\section*{The error of a pair energy}

We calculate the basis-set error of second-order M{\o}ller--Plesset theory (MP2) and of its explicitly correlated form MP2-F12, which adds functions of the distance between two electrons to the orbital basis. The system is a closed-shell molecule, such as the process gas silane, and we use atomic units. The basis has $N$ functions. The cardinal number $X$ of the correlation-consistent families cc-pV$X$Z and cc-pV$X$Z-F12 is taken as the highest angular momentum on the heavy atom. The sign $\simeq$ means equality at leading order for a large basis.

The MP2 correlation energy is a sum over singlet and triplet pairs $\Phi$ of occupied orbitals $i,j$. The correction $u$ to each pair minimises the Hylleraas functional
\begin{equation}
J[u]=\langle u|A|u\rangle+2\langle u|r^{-1}|\Phi\rangle,\qquad A=F_1+F_2-\epsilon_i-\epsilon_j ,
\end{equation}
among functions orthogonal to the occupied orbitals in both electrons. Here $F$ is the Fock operator, $\epsilon_i$ and $\epsilon_j$ are orbital energies, $r=r_{12}$ is the electron--electron distance, and $A$ is taken to be positive on these functions. Since $J$ is quadratic and stationary at $u$, a trial function $u-\delta$ raises the energy by
\begin{equation}\label{eq:err}
\Delta E=\langle\delta|A|\delta\rangle\simeq\frac12\int\left(|\nabla_1\delta|^2+|\nabla_2\delta|^2\right)d^3r_1\,d^3r_2 .
\end{equation}
The second form is a premise: the missing part $\delta$ varies so rapidly that its kinetic energy leads.

With $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$ and $\mathbf r=\mathbf r_1-\mathbf r_2$, the kinetic operator is $-\nabla_r^2-\frac14\nabla_R^2$. We assume that near $r=0$ the function $u$ is a smooth part plus terms
\begin{equation}\label{eq:term}
u_p=g(\mathbf R)\,r^pY_{\lambda m}(\hat{\mathbf r}),\qquad p-\lambda=1,3,5,\dots,
\end{equation}
with smooth $g$ and normalised spherical harmonics $Y_{\lambda m}$. The power $p$ is the degree of the term. Because $r^\lambda Y_{\lambda m}$ is a polynomial in the components of $\mathbf r$, the remaining odd power of $r$ makes the term non-analytic. If $p$ is the lowest such degree that the orbital basis has to represent, the rate rule to be derived is
\begin{equation}\label{eq:rule}
\Delta E\propto X^{-(2p+1)}\propto N^{-(2p+1)/3}.
\end{equation}

\section*{First derivation: the tail in momentum space}

Take all plane waves with wave number up to $K$ in a cell of volume $\Omega$, large enough for sums to become integrals. Their number is $N=\Omega K^3/(6\pi^2)$. A product of two plane waves with wave vectors $\mathbf Q/2\pm\mathbf k$ equals $\exp(i\mathbf Q\cdot\mathbf R+i\mathbf k\cdot\mathbf r)$. The smooth factor $g$ confines $\mathbf Q$ to values that do not grow with $K$, so at leading order the missing products are those with $k>K$.

The Fourier transform at large $k$ is set by the neighbourhood of $r=0$. We may therefore damp \eqref{eq:term} by an exponential in $r$, which adds terms of higher degree, and remove the damping afterwards. Expanding $e^{-i\mathbf k\cdot\mathbf r}$ in spherical Bessel functions $j_\lambda$ and substituting $x=kr$ gives
\begin{equation}\label{eq:ft}
\tilde u_p=\int u_p\,e^{-i\mathbf k\cdot\mathbf r}d^3r=4\pi(-i)^\lambda g(\mathbf R)\,Y_{\lambda m}(\hat{\mathbf k})\,\frac{b_{p\lambda}}{k^{p+3}},
\end{equation}
\begin{equation}
b_{p\lambda}=\lim_{\eta\to0^+}\int_0^\infty x^{p+2}j_\lambda(x)\,e^{-\eta x}dx=\sqrt\pi\,2^{p+1}\frac{\Gamma\big((\lambda+p+3)/2\big)}{\Gamma\big((\lambda-p)/2\big)} .
\end{equation}
For $p-\lambda=0,2,4,\dots$ the denominator has a pole, so polynomial terms leave no tail. For odd $p-\lambda$ the constant $b_{p\lambda}$ is nonzero.

The kinetic energy is diagonal in plane waves. The best trial function thus keeps every coefficient inside the cutoff, and each missing one is weighted by $k^2+Q^2/4\simeq k^2$. With $G=\int|g|^2d^3R$, Parseval's theorem turns \eqref{eq:err} into
\begin{equation}\label{eq:pw}
\begin{aligned}
\Delta E&\simeq\int d^3R\int_{k>K}\frac{d^3k}{(2\pi)^3}\,k^2|\tilde u_p|^2\\
&=\frac{2Gb_{p\lambda}^2}{\pi}\int_K^\infty\frac{dk}{k^{2p+2}}=\frac{2Gb_{p\lambda}^2}{\pi(2p+1)}\,K^{-(2p+1)} .
\end{aligned}
\end{equation}
Terms with different $\lambda,m$ are orthogonal and their errors add, while terms of higher degree fall faster. Since $K\propto N^{1/3}$, this is the $N$ form of \eqref{eq:rule}.

An atom-centred set built by the principal expansion, which adds one whole shell at a time, has $X+1-l$ radial functions for each angular momentum $l\le X$. Its size is
\begin{equation}\label{eq:count}
N=\sum_{l=0}^{X}(2l+1)(X+1-l)=\frac{(X+1)(X+2)(2X+3)}{6}\simeq\frac{X^3}{3}.
\end{equation}
If this set acts as a cutoff $K\propto N^{1/3}$, then $K\propto X$, and the $X$ form follows.

\section*{Second derivation: partial waves about one centre}

Take a real pair function that is invariant under rotations about one centre. It depends on the radii $r_1,r_2$ and on the angle $\theta$ between the electrons. By the addition theorem, radially complete sets with $l\le X$ represent its Legendre components $P_l(\cos\theta)$ up to $l=X$ and miss the rest. Put
\begin{equation}
r_1=\rho e^{t/2},\quad r_2=\rho e^{-t/2},\quad \nu=l+\tfrac12,\quad r^2=2\rho^2(\cosh t-\cos\theta).
\end{equation}
Rotational invariance makes the angular factor of a non-analytic term the Legendre polynomial $P_\lambda(\hat{\mathbf R}\cdot\hat{\mathbf r})$, and to first order in $\mathbf r$ we have $r_1-r_2=\hat{\mathbf R}\cdot\mathbf r$. Up to terms of higher degree, a term of degree $p$ is therefore a linear combination, with constant coefficients, of products of the form
\begin{equation}
u_p=g(\rho)\,(r_1-r_2)^\mu\,r^n,\qquad p=\mu+n,\quad n=1,3,5,\dots,
\end{equation}
where the integer $\mu\ge0$ is even for a singlet and odd for a triplet.

Expand $(r/\rho)^n=\sum_l a_l^{(n)}(t)P_l(\cos\theta)$. The multipole expansion of $1/r$ gives $a_l^{(-1)}=e^{-\nu|t|}$. The derivative of $(r/\rho)^n$ with respect to $t$ is $n\sinh t\,(r/\rho)^{n-2}$, and for $l>n/2$ the coefficient $a_l^{(n)}$ vanishes as $|t|\to\infty$. Hence
\begin{equation}
a_l^{(n)}(t)=-n\int_{|t|}^\infty\sinh t'\;a_l^{(n-2)}(t')\,dt' .
\end{equation}
At large $\nu$ each coefficient is confined to $|t|$ of order $1/\nu$. We set $\tau=\nu t$ and use $\sinh t\simeq\tau/\nu$, so that each step of the recursion supplies a factor $\nu^{-2}$:
\begin{equation}
a_l^{(n)}\simeq\frac{h_n(\tau)}{\nu^{n+1}},\qquad h_n(\tau)=-n\int_{|\tau|}^\infty x\,h_{n-2}(x)\,dx .
\end{equation}
Starting from $h_{-1}=e^{-|\tau|}$, the first two profiles are
\begin{equation}
h_1=-(1+|\tau|)\,e^{-|\tau|},\qquad h_3=3\,(3+3|\tau|+\tau^2)\,e^{-|\tau|}.
\end{equation}
Since $r_1-r_2\simeq\rho\tau/\nu$, the coefficient of $P_l$ in $u_p$ is
\begin{equation}
v_l\simeq g(\rho)\,\rho^p\,\nu^{-(p+1)}H(\tau),\qquad H=\tau^\mu h_n(\tau).
\end{equation}
For a linear combination of products, $H$ is the same combination of the functions $\tau^\mu h_n$.

The kinetic energy does not couple different $l$, so each missing wave adds its own increment $e_l$ to \eqref{eq:err}. The integral of $P_l^2$ over the directions of both electrons is $8\pi^2/\nu$, which gives
\begin{equation}
e_l\simeq\frac{8\pi^2}{\nu}\int r_1^2r_2^2\,dr_1dr_2\;\frac12\sum_{i=1}^{2}\left[\left(\frac{\partial v_l}{\partial r_i}\right)^2+\frac{l(l+1)}{r_i^2}\,v_l^2\right].
\end{equation}
The volume element is $\rho^5d\rho\,d\tau/\nu$. At leading order the radial derivatives become $\pm(\nu/\rho)\,\partial/\partial\tau$ and the centrifugal factor becomes $\nu^2/\rho^2$. Collecting the powers of $\nu$,
\begin{equation}
e_l\simeq\frac{8\pi^2IM}{\nu^{2p+2}},\qquad I=\int_{-\infty}^{\infty}(H'^2+H^2)\,d\tau,\qquad M=\int_0^\infty g^2\rho^{2p+3}d\rho .
\end{equation}
Both $I$ and $M$ are positive, so the leading term cannot cancel. The sum over $l>X$ is the midpoint rule for an integral over $\nu$ that starts at $X+1$:
\begin{equation}\label{eq:pwave}
\Delta E\simeq\frac{C_p}{(X+1)^{2p+1}},\qquad C_p=\frac{8\pi^2IM}{2p+1}.
\end{equation}
This is the $X$ form of \eqref{eq:rule}, and the count \eqref{eq:count} converts it to the $N$ form.

\section*{The exponents 3, 5, 7 and 9}

The minimum of $J$ obeys $Au=-\Phi/r$, apart from projection terms that we take to be smooth at $r=0$. Let $\Phi$ begin as $r^\lambda Y_{\lambda m}$. The kinetic operator must cancel the Coulomb term, and
\begin{equation}
\nabla_r^2\left(r^{\lambda+1}Y_{\lambda m}\right)=2(\lambda+1)\,r^{\lambda-1}Y_{\lambda m}.
\end{equation}
The leading non-analytic term of $u$ is therefore $r\Phi/[2(\lambda+1)]$, which is the cusp condition.

A singlet is even in $\mathbf r$, so it has even $\lambda$ and odd $p$; its cusp for $\lambda=0$ is $r\Phi/2$, of degree 1. A triplet is odd in $\mathbf r$, so it has odd $\lambda$ and even $p$; its cusp for $\lambda=1$ is $r\Phi/4$, of degree 2.

MP2-F12 with fixed amplitudes adds $f\Phi/2$ to singlets and $f\Phi/4$ to triplets, both projected against the occupied orbitals, where
\begin{equation}
f(r)=-\frac{e^{-\gamma r}}{\gamma}=-\frac1\gamma+r-\frac{\gamma r^2}{2}+\frac{\gamma^2r^3}{6}-\dots
\end{equation}
and $\gamma$ is an inverse length. The even powers are smooth, and the linear term supplies both cusps. By parity, the orbital basis is left with degree 3 in singlets and degree 4 in triplets. The table lists the exponents, with the constants for the lowest $\lambda$ and $\mu$.

\begin{center}
\begin{tabular}{lccccc}
Pair & $p$ & $\lambda=\mu$ & $b_{p\lambda}$ & $I$ & $2p+1$\\ \hline
MP2 singlet & 1 & 0 & -2 & 3.0 & 3\\
MP2 triplet & 2 & 1 & -8 & 5.0 & 5\\
F12 singlet & 3 & 0 & 24 & 315.0 & 7\\
F12 triplet & 4 & 1 & 144 & 850.5 & 9
\end{tabular}
\end{center}

The singlets lead the sum of the pair errors, which falls as $X^{-3}\propto N^{-1}$ in MP2 and as $X^{-7}\propto N^{-7/3}$ in MP2-F12.

\section*{The target of an F12 basis set}

\subsection*{Lower maximum angular momentum}

A tolerance $\Delta_*$ on the pair error requires $X\propto\Delta_*^{-1/3}$ in MP2 and $X\propto\Delta_*^{-1/7}$ in MP2-F12. To obtain prefactors, model a valence pair by two electrons in the ground orbital of a harmonic well of assumed frequency $\omega$, whose Hamiltonian replaces $F$. Then $\Phi=(\omega/\pi)^{3/2}\exp(-\omega\rho^2\cosh t)$, and the projection leaves the waves with $l>0$ unchanged. Writing $u=\chi(r)\Phi$ gives
\begin{equation}
-\chi''-\frac2r\chi'+\omega r\chi'=-\frac1r+\text{const}.
\end{equation}
Matching odd powers shows that $\chi$ contains $r/2+\omega r^3/24$. Thus $g=c_p(\omega/\pi)^{3/2}e^{-\omega\rho^2}$, with $c_1=1/2$ in MP2 and $c_3=(\omega-2\gamma^2)/24$ after $f/2$ is subtracted. The Gaussian integral for $M$ and \eqref{eq:pwave} give
\begin{equation}
M=\frac{c_p^2\,\omega^3\,(p+1)!}{2\pi^3(2\omega)^{p+2}},\qquad C_1=\frac1{4\pi},\qquad C_3=\frac{15}{64\pi}\left(1-\frac{2\gamma^2}{\omega}\right)^2 .
\end{equation}
For the assumed values $\omega=1$ and $\gamma=1$, the leading error terms of the model pair are as follows.

\begin{center}
\begin{tabular}{ccc}
$X$ & MP2 (meV) & MP2-F12 (meV)\\ \hline
2 & 80.2 & 0.928\\
3 & 33.8 & 0.124\\
4 & 17.3 & 0.0260
\end{tabular}
\end{center}

These terms first drop below 0.5 meV at $X=16$ and $X=3$, respectively.

Meeting the tolerance $\Delta_*$ means raising $X$ until $C_p/(X+1)^{2p+1}$ falls below it, and the figure shows this leading term of the model pair for $p=1$ and $p=3$, with $\omega=1$ and $\gamma=1$. The vertical lines mark the first whole $X$ at which each curve lies below the horizontal line at $\Delta_*=0.5$ meV. The MP2-F12 term starts lower and falls more steeply, so it meets the tolerance at $X=3$, whereas the slowly falling MP2 term needs $X=16$.

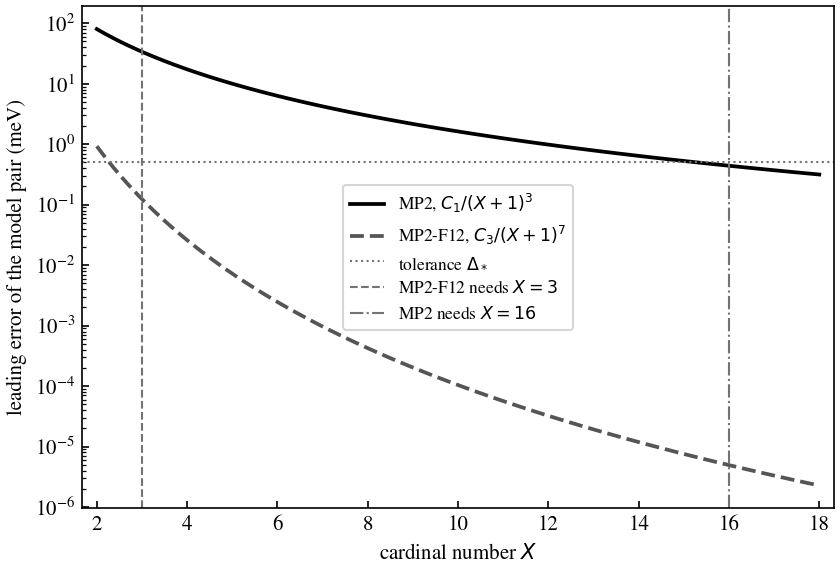

\subsection*{More s and p functions}

Define the one-electron error as the error of the Hartree--Fock energy in the orbital basis; the F12 terms do not change it. At a distance $s$ from a nucleus of charge $Z$, an orbital component of angular momentum $l$ behaves as $s^lY_{lm}[1-Zs/(l+1)+\dots]$, because the kinetic term must cancel $-Z/s$. This nuclear cusp has degree $l+1$.

The Hartree--Fock energy is stationary, so its error is again quadratic in the missing part. Assume that the radial functions of each $l$ act as a sharp cutoff $K_l$, and that raising $K_l$ takes more functions. The steps leading to \eqref{eq:pw}, with $k^2/2$ in place of $k^2$, then give
\begin{equation}
\Delta E_l^{\mathrm{HF}}\propto K_l^{-(2l+3)} .
\end{equation}
With a common resolution $K_l\propto X$, the s and p errors fall as $X^{-3}$ and $X^{-5}$. At large $X$ the one-electron error then dominates the $X^{-7}$ term of the F12 pair error, while the d error keeps pace with that term.

A balanced family makes every contribution fall at least as fast as its pair error $X^{-q}$. The slowest growth that the one-electron error alone admits is
\begin{equation}
K_l\propto X^{q/(2l+3)},\qquad q=3\ \text{(MP2)},\quad q=7\ \text{(MP2-F12)} .
\end{equation}
At these rates, doubling $X$ multiplies the s resolution by 5.04 in an F12 family instead of 2, and the p resolution by 2.64 instead of 1.52. The asymptotic target for a family such as cc-pV$X$Z-F12 is thus an $X^{-7}$ error in every part. In this cutoff model it calls, at the same large $X$, for more s and p functions than a family whose one-electron error just meets the MP2 target. At the same small tolerance on the pair error, it calls for a lower maximum $l$.

\section*{What each route assumes}

Both routes assume the large-basis limit, the kinetic form of \eqref{eq:err}, and a nonzero leading non-analytic term. Both take its amplitude $g$ as smooth, which neglects the nuclear cusps of the pair function; nuclear cusps enter the treatment above through the Hartree--Fock energy alone. In the pair error, the occupied orbitals and all integrals, including those containing $f$, are taken as converged.

The momentum route assumes a sharp, isotropic cutoff that is the same throughout the molecule, and a finite $G$. It needs no molecular symmetry and yields the $N$ form directly. Its $X$ form rests on the added premise $K\propto X$, and the s and p requirement rests on the cutoffs $K_l$.

The partial-wave route assumes one centre, a rotationally invariant pair, radial completeness for each $l\le X$, a finite $M$, and that the limit of large $\nu$ may be taken under the integrals. It yields the $X$ form directly. Its $N$ form requires that the radial error of the finite sets in \eqref{eq:count} fall at least as fast as the angular error. Applying it to silane adds the premise that each molecular pair converges as a one-centre pair does.

The two routes discard different regions of momentum space. At radius $\rho$, the condition $l>X$ corresponds to a transverse wave number $k_\perp>(X+1)/\rho$, with no condition on the radial component $k_z$. For $u_p=g\,r^p$, equation \eqref{eq:ft} gives the transform $4\pi g\,b_{p0}k^{-p-3}$, and the integral over $k_z$ in the first line of \eqref{eq:pw} becomes
\begin{equation}
\int_{-\infty}^\infty\frac{dk_z}{(k_\perp^2+k_z^2)^{p+2}}=\frac{\sqrt\pi\,\Gamma(p+3/2)}{\Gamma(p+2)}\,k_\perp^{-2p-3}.
\end{equation}
Integrating over the discarded region with the weights $2\pi k_\perp dk_\perp$ and $4\pi\rho^2d\rho$ reproduces \eqref{eq:pwave} with
\begin{equation}
I=\frac{2\,b_{p0}^2\,\Gamma(p+3/2)}{\sqrt\pi\,\Gamma(p+2)} .
\end{equation}
This equals 3.0 for $p=1$ and 315.0 for $p=3$, the values found from the Legendre profiles. For these terms the two routes agree in the prefactor as well as the exponent once they discard the same region.